# Two-step ionisation in a metal sputter plasma

Dear colleague,

Let a metal atom have a ground level of density $n_g$, one excited level of density $n^*$ at energy $W$, and an ion at energy $I>W$. Electrons of density $n_e$ can ionise it in one blow or in two. The seven problems below give the total rate and its dependence on $n_e$, and the last applies them to the vapour of a wiring metal above a sputter target.

**Conventions.** A rate coefficient $K$ gives $n_e n K$ events per volume and time for a target density $n$. $K_{ex}$ belongs to excitation, $K_{de}$ to de-excitation by electrons, $K_{iz}$ to ionisation from the ground level, and $K_{iz}^*$ to ionisation from the excited level. The frequency $\nu$ collects every loss of excited atoms without an electron collision. The temperature $T$ is in energy units, and the electrons are Maxwellian and much faster than the atoms.

## Problem 1. Collisions that cost energy

A collision with threshold $E_0$ has the assumed cross section $\sigma(E)=\sigma_0(1-E_0/E)$ for $E>E_0$ and zero below. Find its rate coefficient.

**Solution.** The normalised energy distribution is
$$F(E)=\frac{2}{\sqrt\pi}\,T^{-3/2}\sqrt E\,e^{-E/T}.$$
With the speed $\sqrt{2E/m}$, averaging gives
$$K=\int_{E_0}^\infty\sigma\sqrt{\frac{2E}{m}}\,F\,dE=\sigma_0\sqrt{\frac{8}{\pi m}}\,T^{-3/2}\int_{E_0}^\infty(E-E_0)\,e^{-E/T}\,dE .$$
The last integral is $T^2e^{-E_0/T}$. With the mean speed $\bar v=\sqrt{8T/(\pi m)}$,
$$K=\sigma_0\bar v\,e^{-E_0/T}.$$
Let the prefactors $\sigma_0$ be $\sigma_x$ for excitation, $\sigma_i$ for direct ionisation and $\sigma_s$ for ionisation from the excited level. The thresholds are $W$, $I$ and $I-W$, so
$$K_{ex}=\sigma_x\bar v e^{-W/T},\qquad K_{iz}=\sigma_i\bar v e^{-I/T},\qquad K_{iz}^*=\sigma_s\bar v e^{-(I-W)/T}.$$

## Problem 2. The way back down

The levels have statistical weights $g_g$ and $g_*$. Find $K_{de}$ from the excitation cross section.

**Solution.** Detailed balance of the two cross sections, for an electron that leaves the excitation with energy $\varepsilon=E-W$, reads
$$g_g\,(\varepsilon+W)\,\sigma_{ex}(\varepsilon+W)=g_*\,\varepsilon\,\sigma_{de}(\varepsilon).$$
Since $(\varepsilon+W)\,\sigma_{ex}(\varepsilon+W)=\sigma_x\varepsilon$, the energy cancels and $\sigma_{de}=\sigma_x g_g/g_*$ is constant. The integral of Problem 1 with zero threshold then gives
$$K_{de}=\frac{g_g}{g_*}\,\sigma_x\bar v,\qquad \frac{K_{ex}}{K_{de}}=\frac{g_*}{g_g}\,e^{-W/T}.$$
The second expression is the Boltzmann ratio of the two levels at the electron temperature.

## Problem 3. The excited population

Hold $n_g$, $n_e$ and $T$ fixed from time zero, when $n^*=0$. Electron impact on ground-level atoms is the one source of excited atoms. Find $n^*(t)$ and its steady value.

**Solution.** Gains minus losses give
$$\frac{dn^*}{dt}=n_eK_{ex}n_g-\Gamma n^*,\qquad \Gamma=\nu+n_e(K_{de}+K_{iz}^*).$$
The solution that starts from zero is
$$n^*(t)=\frac{n_eK_{ex}}{\Gamma}\,n_g\left(1-e^{-\Gamma t}\right).$$
For $\Gamma t\gg1$ the population settles at
$$\frac{n^*}{n_g}=\frac{n_eK_{ex}}{\nu+n_e(K_{de}+K_{iz}^*)}.$$
Ionisation stands in the denominator because it removes an excited atom just as de-excitation does.

## Problem 4. One coefficient for both routes

Write the steady ionisation source as $S=n_en_gK_{eff}$ and find $K_{eff}$. Show that the stepwise part cannot exceed $K_{ex}$.

**Solution.** The two routes add: $S=n_en_gK_{iz}+n_en^*K_{iz}^*$. Inserting the steady population,
$$K_{eff}=K_{iz}+K_{step},\qquad K_{step}=\frac{K_{ex}K_{iz}^*\,n_e}{\nu+n_e(K_{de}+K_{iz}^*)}.$$
For the bound, follow one excited atom. It survives to time $t$ with probability $e^{-\Gamma t}$ and is ionised at the rate $n_eK_{iz}^*$, so its chance of ending as an ion is
$$p=\int_0^\infty n_eK_{iz}^*\,e^{-\Gamma t}\,dt=\frac{n_eK_{iz}^*}{\Gamma}.$$
Hence $K_{step}=pK_{ex}$. Since $p<1$ for positive $\nu$, we have $K_{step}<K_{ex}$ and $K_{eff}<K_{iz}+K_{ex}$. Each two-step ion needs one excitation first, and some excitations are lost.

## Problem 5. From corona to saturation

Find how the stepwise source $S_{step}=n_en_gK_{step}$ depends on $n_e$ at fixed $n_g$, $T$ and $\nu$.

**Solution.** Define the crossover density and the scaled density
$$n_c=\frac{\nu}{K_{de}+K_{iz}^*},\qquad x=\frac{n_e}{n_c}.$$
Then
$$K_{step}=K_\infty\frac{x}{1+x},\qquad K_\infty=\frac{K_{ex}K_{iz}^*}{K_{de}+K_{iz}^*}.$$
For $x\ll1$, the corona limit, $K_{step}\to n_eK_{ex}K_{iz}^*/\nu$ and the stepwise source goes as $n_e^2$. For $x\gg1$, the saturated limit, $K_{step}\to K_\infty$ and the source goes as $n_e$. In between, its local exponent is
$$\frac{d\ln S_{step}}{d\ln n_e}=1+\frac{1}{1+x}.$$
At $n_e=n_c$ the exponent is $3/2$ and $K_{step}$ has half its saturated value.

The excited population saturates too, at $n^*/n_g=K_{ex}/(K_{de}+K_{iz}^*)$. This lies below the Boltzmann ratio $K_{ex}/K_{de}$, because ionisation still drains the level.

## Problem 6. What the total source shows

You measure the sum of both routes. Find when the stepwise route overtakes the direct one, and the steepest power of $n_e$ in the total source.

**Solution.** Let $\rho=K_\infty/K_{iz}$. Then
$$\frac{K_{eff}}{K_{iz}}=1+\frac{\rho x}{1+x}.$$
The routes are equal when $\rho x=1+x$, which has a positive solution if $\rho>1$:
$$n_{eq}=\frac{n_c}{\rho-1}.$$
The coefficients of Problems 1 and 2 give
$$\rho=\frac{\sigma_x\sigma_s}{\sigma_i\left[\sigma_xg_g/g_*+\sigma_se^{-(I-W)/T}\right]}.$$
The exponential grows with $T$, so $\rho$ falls as the electrons get hotter. Its limit for $T\to0$ is $\sigma_sg_*/(\sigma_ig_g)$.

For the total source the local exponent is
$$\beta=\frac{d\ln S}{d\ln n_e}=1+\frac{\rho x}{(1+x)\,[1+(1+\rho)x]}.$$
To find its maximum, divide numerator and denominator of the fraction by $x$. The denominator becomes $1/x+(2+\rho)+(1+\rho)x$, which is smallest at $x=1/\sqrt{1+\rho}$. There
$$\beta_{max}=1+\frac{\sqrt{1+\rho}-1}{\sqrt{1+\rho}+1}<2.$$
The total source therefore never reaches the square law of its stepwise part. At low density the linear direct route covers it, and at high density the stepwise route is itself linear. A measured exponent below 2 does not rule out two-step ionisation.

## Problem 7. Metal vapour above a sputter target

Take a model wiring metal in an ionised sputter source. All parameters in this table are assumed.

| Parameter | Value |
|---|---|
| electron temperature $T$ | 3 eV |
| excitation energy $W$ | 4 eV |
| ionisation energy $I$ | 8 eV |
| $\sigma_x$ | 10⁻¹⁵ cm$^2$ |
| $\sigma_i$ | 5 × 10⁻¹⁶ cm$^2$ |
| $\sigma_s$ | 2 × 10⁻¹⁵ cm$^2$ |
| weights $g_g$, $g_*$ | 2, 6 |
| radiative decay rate $A$ | 10⁸ s$^{-1}$ |
| photon escape factor $\eta$ | 0.002 |
| ground-level density $n_g$ | 10¹² cm$^{-3}$ |

The sputtered flux holds $n_g$ constant. The excited level decays to the ground level by resonance radiation, which the vapour partly reabsorbs, so we set $\nu=\eta A$ and neglect other losses without electrons. Find (a) the crossover, (b) the source at four electron densities, (c) the errors of two shortcuts, and (d) the effect of doubling $\eta$.

**Solution (a).** The mean electron speed is 1.16 × 10⁸ cm/s, and the coefficients are

| Coefficient | Value in cm$^3$/s |
|---|---|
| $K_{ex}$ | 3.06 × 10⁻⁸ |
| $K_{de}$ | 3.86 × 10⁻⁸ |
| $K_{iz}$ | 4.03 × 10⁻⁹ |
| $K_{iz}^*$ | 6.11 × 10⁻⁸ |

With $\nu=$ 2.00 × 10⁵ s$^{-1}$ the crossover lies at $n_c=$ 2.01 × 10¹² cm$^{-3}$. The saturated stepwise coefficient is $K_\infty=$ 1.87 × 10⁻⁸ cm$^3$/s, hence $\rho=$ 4.65. The two routes are equal at $n_{eq}=$ 5.50 × 10¹¹ cm$^{-3}$, below the crossover.

The total source is steepest at 8.44 × 10¹¹ cm$^{-3}$, with exponent $\beta_{max}=$ 1.41. The population ratio $n^*/n_g$ saturates at 0.306, against a Boltzmann ratio of 0.791.

**Solution (b).** The formulas of Problems 3, 4 and 6 give

| $n_e$ (cm$^{-3}$) | $n^*/n_g$ | $K_{step}$ (cm$^3$/s) | $K_{eff}$ (cm$^3$/s) | $S$ (cm$^{-3}$ s$^{-1}$) | $\beta$ |
|---|---|---|---|---|---|
| 10¹⁰ | 0.00152 | 9.29 × 10⁻¹¹ | 4.12 × 10⁻⁹ | 4.12 × 10¹³ | 1.02 |
| 10¹¹ | 0.0146 | 8.89 × 10⁻¹⁰ | 4.92 × 10⁻⁹ | 4.92 × 10¹⁴ | 1.17 |
| 10¹² | 0.102 | 6.23 × 10⁻⁹ | 1.03 × 10⁻⁸ | 1.03 × 10¹⁶ | 1.41 |
| 10¹³ | 0.255 | 1.56 × 10⁻⁸ | 1.96 × 10⁻⁸ | 1.96 × 10¹⁷ | 1.13 |

Direct ionisation leads in the first two rows and stepwise ionisation in the last two.

If you switch the density on as a step and read the source 50 µs later, Problem 3 tells you how far the excited population still is from its steady value. In the first row the missing fraction is $e^{-\Gamma t}=$ 4.3 × 10⁻⁵. It is smaller in the other rows, because $\Gamma$ grows with $n_e$.

**Solution (c).** The first shortcut keeps direct ionisation alone. In the last row the full source is larger than this estimate by the factor $K_{eff}/K_{iz}=$ 4.87.

The second shortcut extends the corona law upward. It overstates the stepwise part by the factor $1+x$, which is 5.99 in the last row. The first error comes from leaving out the excited level, the second from leaving out its losses to electrons.

The stepwise coefficient bends away from the corona law as $n_e$ approaches and passes $n_c$. The plot compares both with $K_{iz}$ and the full $K_{eff}$ at $T=$ 3 eV and $\eta=$ 0.002. At its right edge, which is the last row of the table, the gap between $K_{eff}$ and $K_{iz}$ is the error of the first shortcut, and the gap between the corona law and $K_{step}$ is that of the second.

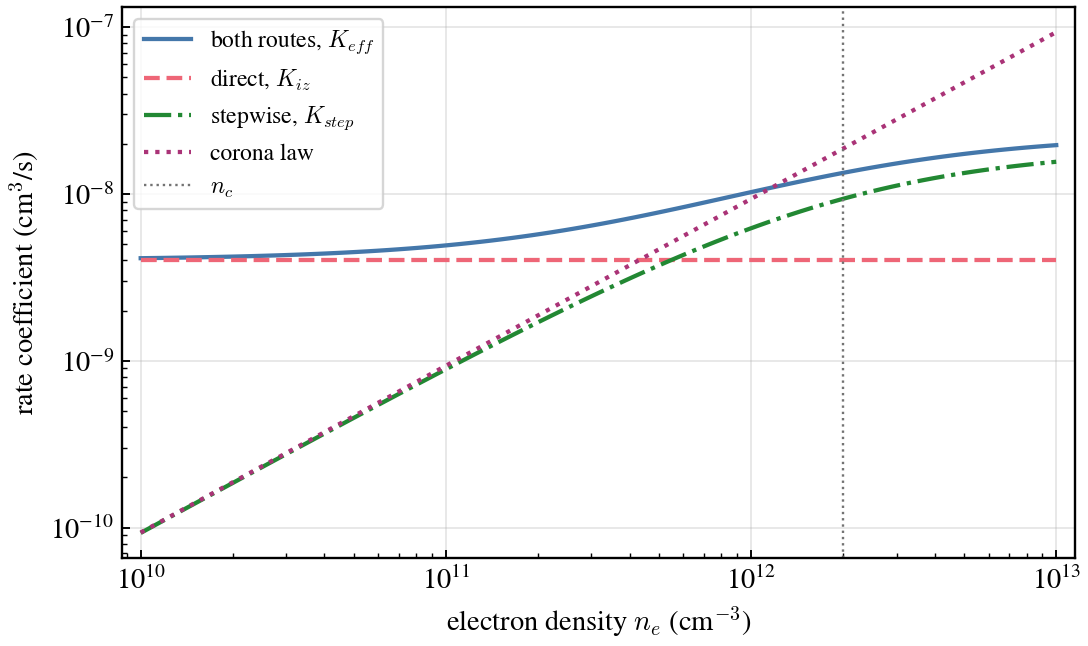

**Solution (d).** Doubling $\eta$ doubles $\nu$ and leaves the four coefficients alone. The stepwise part is multiplied by
$$\frac{\nu+n_e(K_{de}+K_{iz}^*)}{2\nu+n_e(K_{de}+K_{iz}^*)}=\frac{1+x}{2+x},$$
with $x$ taken before the change. The factor is 0.501 in the first row and 0.857 in the last. In the corona limit the escape of photons sets the stepwise yield. In saturation the yield is set by the competition between $K_{iz}^*$ and $K_{de}$, and the escape factor drops out.